Norm conservation makes a pseudopotential reproduce the logarithmic derivative $x=u'/u$ to first order in energy, where $u$ is $r$ times the radial function. Many expect that the second order is only a matter of extra parameters in the pseudo-orbital, at any core radius outside the outermost node. It is not: there is a zone beyond the node where no nodeless orbital can succeed, however flexible. Hydrogen 2s, solved exactly, can stand in for a valence orbital with one core level beneath it.

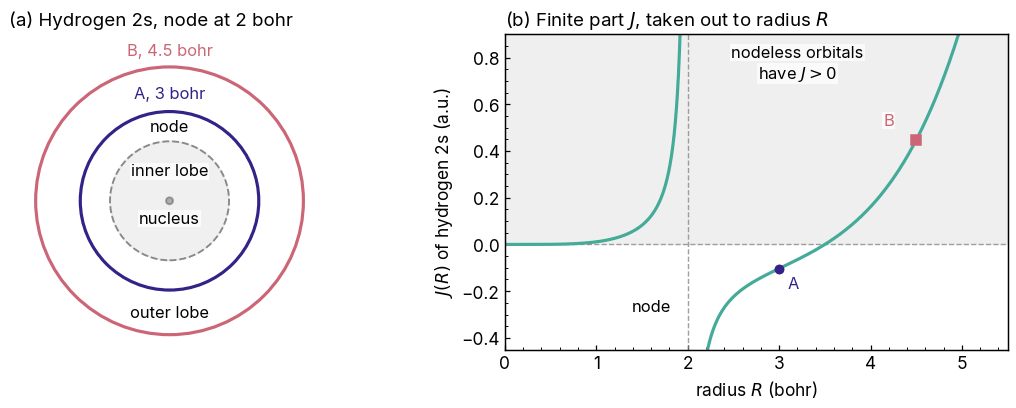

For a local potential, the second energy derivative at radius $R$ is $-8J(R)/u^2(R)$. Here $J$ is the integral of $Q^2/u^2$ from the nucleus to $R$, and $Q(r)$ is the norm inside $r$. Without a node the integrand is positive, so $J$ must lie in the grey half of panel (b). With a node inside $R$, the integral diverges and its finite part takes over, which can have either sign.

Follow the outer branch from the node to its crossing of the dashed zero line. That crossing is a lower bound on the core radius for second-order matching, and circle A in panel (a) falls short of it although it encloses the whole inner lobe.

The sign has a physical origin. Confine the electron within $R$, with $u(R)=0$. When $R$ is just outside the node, the lowest confined level lies just below the 2s energy. It is a pole of $x$, and its positive contribution to the second derivative outweighs the negative ones from the levels above. A nodeless pseudo-orbital has no confined level below its own energy, so nothing can supply that contribution.

Nor does testing the potential farther out remove the error. Suppose a norm-conserving pseudopotential is built at A and equals the true potential beyond it. From A outward both orbitals have the same $u$ and $Q$, so both values of $J$ grow by the same amount. Between the two markers the curve climbs from about $-0.10$ to $0.45$, a rise of $0.55$. The pseudo-orbital starts above zero at A and must therefore arrive at B above $0.55$. Its second derivative there is too large in magnitude by more than a fifth ($0.10/0.45$), even though B itself lies in the permitted region.

In practice, then, $J(R)$ of the all-electron orbital is worth computing before the core radius is chosen. If it is zero or negative at the intended radius, adding polynomial terms to a nodeless form is wasted effort; the radius has to move, or the second-order error has to be accepted. A positive value, as at B, lifts this prohibition, but does not guarantee that a given family of functions contains a smooth, usable solution.